\subsection*{Premises}

I want the gap between the total spins $S\pm\frac12$ that arise when one $s$ electron is coupled to an open shell $l^n$ of spin $S$, with $l\ge1$. My case is the configuration $3s^1 3d^5$ left by $3s$ photoemission from a Mn site in MnO, which I idealise as a spherical ion with a high-spin $d^5$ shell.

The Hamiltonian is non-relativistic and spin-free, with pair repulsion $\kappa/r_{12}$ and $\kappa=e^2/4\pi\varepsilon_0$. Closed shells enter as a fixed spherical potential, and angular momenta are in units of $\hbar$. I diagonalise within the single configuration $s^1l^n$, built from the orthonormal orbitals
\begin{equation}
\phi_s=\frac{P_s(r)}{r}\,Y_{00},\qquad \phi_m=\frac{P_l(r)}{r}\,Y_{lm}.
\end{equation}
The radial functions are real and are the same for every $m$ and every state of the configuration. In the integral $\langle ab|cd\rangle$ of the repulsion, electron 1 occupies $a$ and $c$, and electron 2 occupies $b$ and $d$.

\subsection*{One exchange integral for all $m$}

I insert the multipole expansion
\begin{equation}
\frac1{r_{12}}=\sum_{k,q}\frac{4\pi}{2k+1}\,\frac{r_<^k}{r_>^{k+1}}\,Y_{kq}^*(\Omega_1)\,Y_{kq}(\Omega_2)
\label{eq:multipole}
\end{equation}
into $\langle sm|m's\rangle$. Since $Y_{00}=1/\sqrt{4\pi}$, the first angular integral is $\delta_{kl}\delta_{qm'}/\sqrt{4\pi}$ and the second is $\delta_{kl}\delta_{qm}/\sqrt{4\pi}$. Hence
\begin{equation}
\langle sm|m's\rangle=K\,\delta_{mm'},\qquad K=\frac{G^l}{2l+1},
\label{eq:K}
\end{equation}
where
\begin{equation}
G^l=\kappa\int_0^\infty\!\!\int_0^\infty P_s(r_1)P_l(r_1)\,\frac{r_<^l}{r_>^{l+1}}\,P_s(r_2)P_l(r_2)\,dr_1\,dr_2 .
\end{equation}
In the direct integral the spherical $s$ density selects $k=0$, so $\langle sm|sm'\rangle=J\delta_{mm'}$, with $J$ also independent of $m$.

\subsection*{Three electrons in three orbitals}

Two electrons are the fewest that give the shell a choice of spin and bring in two values of $m$. I therefore take $s^1d^2$, in the block with orbital projection $M_L=3$ and spin projection $M=\frac12$. The value $M_L=3$ forces one electron into $a=\phi_2$ and one into $b=\phi_1$. With a bar for spin down and a fixed order of the orbitals, the block consists of
\begin{equation}
|0\rangle=|\bar s\,a\,b|,\qquad |1\rangle=|s\,\bar a\,b|,\qquad |2\rangle=|s\,a\,\bar b|.
\end{equation}
The Hamiltonian conserves $M_L$ and $M$, so it couples these determinants to no others of the configuration.

The one-electron energies and direct integrals add up to the same $E_0$ in all three. By the Slater--Condon rules, each pair of parallel spins subtracts its exchange integral from the diagonal element. Two determinants that differ by swapping the spins of a pair are coupled by minus the exchange integral of that pair. I write $X=\langle ab|ba\rangle$. To see what Eq.~\eqref{eq:K} does, I keep the two $s$--$d$ integrals distinct for now, $K_a=K+\delta$ and $K_b=K-\delta$:
\begin{equation}
H-E_0=-\begin{pmatrix}X&K_a&K_b\\K_a&K_b&X\\K_b&X&K_a\end{pmatrix}.
\label{eq:H3}
\end{equation}

The spin-adapted combinations are
\begin{equation}
Q=\frac{(1,1,1)}{\sqrt3},\qquad D_1=\frac{(2,-1,-1)}{\sqrt6},\qquad D_0=\frac{(0,1,-1)}{\sqrt2}.
\end{equation}
The vector $Q$ results from lowering the spin of $|s\,a\,b|$, so it is a quartet. The coefficients of $D_1$ and of $D_0$ sum to zero, so the spin-raising operator annihilates them and they are doublets. Under exchange of the spins of $a$ and $b$, $Q$ and $D_1$ are even and have shell spin $S=1$, while $D_0$ is odd and has $S=0$. In the basis $(Q,D_1,D_0)$,
\begin{equation}
H-E_0=\begin{pmatrix}-2K-X&0&0\\0&K-X&-\sqrt3\,\delta\\0&-\sqrt3\,\delta&X-K\end{pmatrix},
\end{equation}
with eigenvalues
\begin{equation}
-2K-X,\qquad \pm\sqrt{(K-X)^2+3\delta^2}.
\label{eq:roots}
\end{equation}

For $\delta\ne0$ the two shell spins mix, and the quartet--doublet gaps depend on $X$. Equation~\eqref{eq:K} sets $\delta=0$. Then $D_1$ is an eigenvector, and
\begin{equation}
E(D_1)-E(Q)=(K-X)-(-2K-X)=3K.
\label{eq:three}
\end{equation}
The exchange inside the shell has cancelled, and the factor is $2S+1$ with $S=1$.

\subsection*{Numbers}

For both $3s$ and $3d$ I assume the nodeless Slater function
\begin{equation}
P(r)=\frac{(2\zeta)^{7/2}}{\sqrt{6!}}\,r^3e^{-\zeta r},
\end{equation}
with an assumed exponent $\zeta=3/a_0$, where $a_0$ is the Bohr radius. All energies below belong to this model. Because the two radial functions coincide, $G^2$ equals the $d$--$d$ Slater integral $F^2$, where
\begin{equation}
F^k=\kappa\int_0^\infty\!\!\int_0^\infty P(r_1)^2\,\frac{r_<^k}{r_>^{k+1}}\,P(r_2)^2\,dr_1\,dr_2=g_k\,\kappa\zeta .
\end{equation}
I put $r_<=t\,r_>$ and integrate over $r_>$. The substitution $u=t/(1+t)$ turns the remaining integral into an incomplete beta function, and for $k=2,4$
\begin{equation}
g_k=\frac{4\cdot12!}{(6!)^2}\int_0^1\frac{t^{6+k}\,dt}{(1+t)^{13}}
=\frac{(6+k)!\,(5-k)!}{2^{10}\,(6!)^2}\sum_{j=7+k}^{12}\binom{12}{j}.
\end{equation}
This gives $g_2=0.13626$ and $g_4=0.08887$. Thus $G^2=F^2=11.124$~eV, $F^4=7.255$~eV and $K=G^2/5=2.225$~eV.

For two different $d$ orbitals, Eq.~\eqref{eq:multipole} gives
\begin{equation}
\langle mm'|m'm\rangle=\sum_{k=2,4}\frac{4\pi F^k}{2k+1}\left|\int Y_{2m}^*\,Y_{k,m-m'}\,Y_{2m'}\,d\Omega\right|^2 .
\label{eq:dd}
\end{equation}
For $m=2$ and $m'=1$ this is $X=6F^2/7^2+5F^4/21^2=1.444$~eV. Numerical diagonalisation of Eq.~\eqref{eq:H3} at $\delta=0$ reproduces the closed forms:

\begin{center}
\begin{tabular}{ccccc}
State & Shell spin & Total spin & $E-E_0$ & Eigenvalue (eV)\\
\hline
$Q$ & $1$ & $3/2$ & $-2K-X$ & $-5.894$\\
$D_0$ & $0$ & $1/2$ & $X-K$ & $-0.780$\\
$D_1$ & $1$ & $1/2$ & $K-X$ & $0.780$
\end{tabular}
\end{center}

The gap of Eq.~\eqref{eq:three} is $6.67$~eV. Here $K>X$, so $D_0$ lies between the two states with $S=1$: I have to pair levels by their shell spin, not by their order in energy. With an assumed anisotropy $\delta=0.3$~eV, Eq.~\eqref{eq:roots} puts the upper doublet $6.83$~eV above the quartet, which exceeds the gap of Eq.~\eqref{eq:three}.

The curves meet at $\delta=0$, where the gap is $6.67$~eV whatever the exchange inside the shell. They show the height of the upper doublet above the quartet, from Eq.~\eqref{eq:roots}, against $\delta$ at fixed $K=2.225$~eV, for $X=0$, for the model value $X=1.444$~eV and for $X=K$. Anisotropy of either sign widens the gap, the more so the closer $X$ is to $K$: the rise starts quadratically for $X<K$ and is linear in $|\delta|$ for $X=K$, where the unmixed doublets are degenerate.

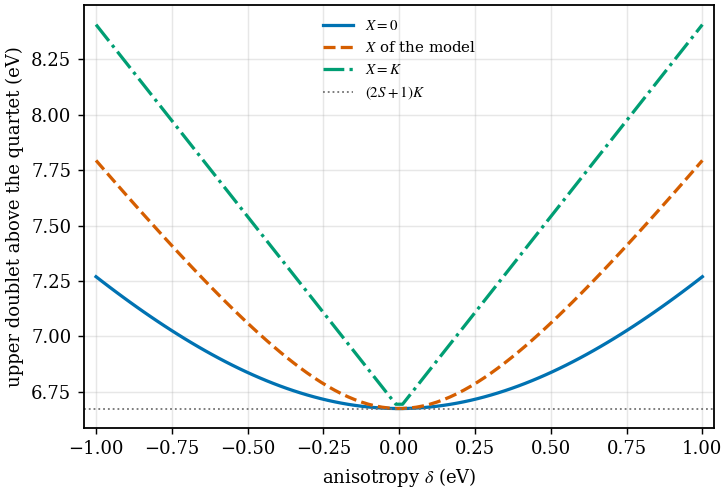

\subsection*{The general statement}

Both $s$--$l$ integrals are multiples of $\delta_{mm'}$. The $s$ electron therefore interacts with each shell electron $i$ through $J$ minus $K$ times the operator that swaps their spins. By Dirac's identity this operator is $\frac12+2\,\mathbf s\cdot\mathbf s_i$. Since $K$ is common to all $m$, the sum over $i$ collects into the shell spin $\mathbf S$:
\begin{equation}
V_{sl}=nJ-K\left(\frac n2+2\,\mathbf s\cdot\mathbf S\right).
\end{equation}
The rest of the Hamiltonian is constant within a term of $l^n$ with given $L$ and $S$. For total spin $S_t$,
\begin{equation}
2\,\mathbf s\cdot\mathbf S=S_t(S_t+1)-S(S+1)-\tfrac34 ,
\end{equation}
which equals $S$ for $S_t=S+\frac12$ and $-(S+1)$ for $S_t=S-\frac12$. For any term with $S\ge\frac12$, the high-spin term included, I obtain Van Vleck's result
\begin{equation}
E\left(S-\tfrac12\right)-E\left(S+\tfrac12\right)=(2S+1)K=\frac{2S+1}{2l+1}\,G^l .
\label{eq:VV}
\end{equation}
For $n=2$ the exchange part of $V_{sl}$ is $-2K$, $+K$ and $-K$ in $Q$, $D_1$ and $D_0$. Adding the shell's own exchange energy, $-X$ for the triplet and $+X$ for the singlet, recovers all three rows of the table.

\subsection*{The $3s^13d^5$ ion}

I check Eq.~\eqref{eq:VV} on the block $M_L=0$, $M=2$, in which one of the six spins points down. If it is a $d$ spin, the four up-spin $d$ electrons leave one $m$ vacant, and $M_L=0$ puts the down-spin electron there. The block thus has six determinants $|j\rangle$, with every orbital singly occupied and the spin of orbital $j$ reversed; $j=0$ is the $s$ orbital. Let $E_+$ be the energy of the determinant with all spins up, and $K_{ij}$ the exchange integral of orbitals $i$ and $j$. The rules used for Eq.~\eqref{eq:H3} give
\begin{equation}
H_{jj}=E_++\sum_{i\ne j}K_{ij},\qquad H_{ij}=-K_{ij}\quad(i\ne j),
\end{equation}
with $K_{0j}=K$ and the other integrals from Eq.~\eqref{eq:dd}.

On a vector whose five $d$ components are equal, the $d$--$d$ integrals cancel row by row. Two such vectors, both with $S=\frac52$, are eigenvectors:
\begin{equation}
\begin{aligned}
{}^7\mathrm S&:\quad (1,1,1,1,1,1)/\sqrt6, & E&=E_+,\\
{}^5\mathrm S&:\quad (5,-1,-1,-1,-1,-1)/\sqrt{30}, & E&=E_++6K.
\end{aligned}
\end{equation}
Numerical diagonalisation puts the five excited levels at 6.55, 7.27, 7.56, 9.44 and 13.35~eV above $E_+$. The last is $(2S+1)K$ with $S=\frac52$, as Eq.~\eqref{eq:VV} requires.

For the photoemission weights I assume sudden removal of a $3s$ electron with frozen orbitals and equal transition amplitudes for all lines. I start from $3s^23d^5$ with all $d$ spins up; the sum over the removed spin is invariant under spin rotations, so this choice does not affect the weights. Removing the down-spin electron leaves a pure ${}^7\mathrm S$ state, with weight 1. Removing the up-spin electron leaves $|0\rangle$, whose squared overlaps with ${}^7\mathrm S$ and ${}^5\mathrm S$ are $\frac16$ and $\frac56$. These sum to 1, so the four intermediate levels receive no weight.

The model spectrum therefore has two lines, ${}^7\mathrm S$ and ${}^5\mathrm S$, with weights in the ratio $7:5$. The ${}^5\mathrm S$ line lies at the higher binding energy, by
\begin{equation}
\Delta E=6K=\tfrac65\,G^2=13.35~\mathrm{eV}.
\end{equation}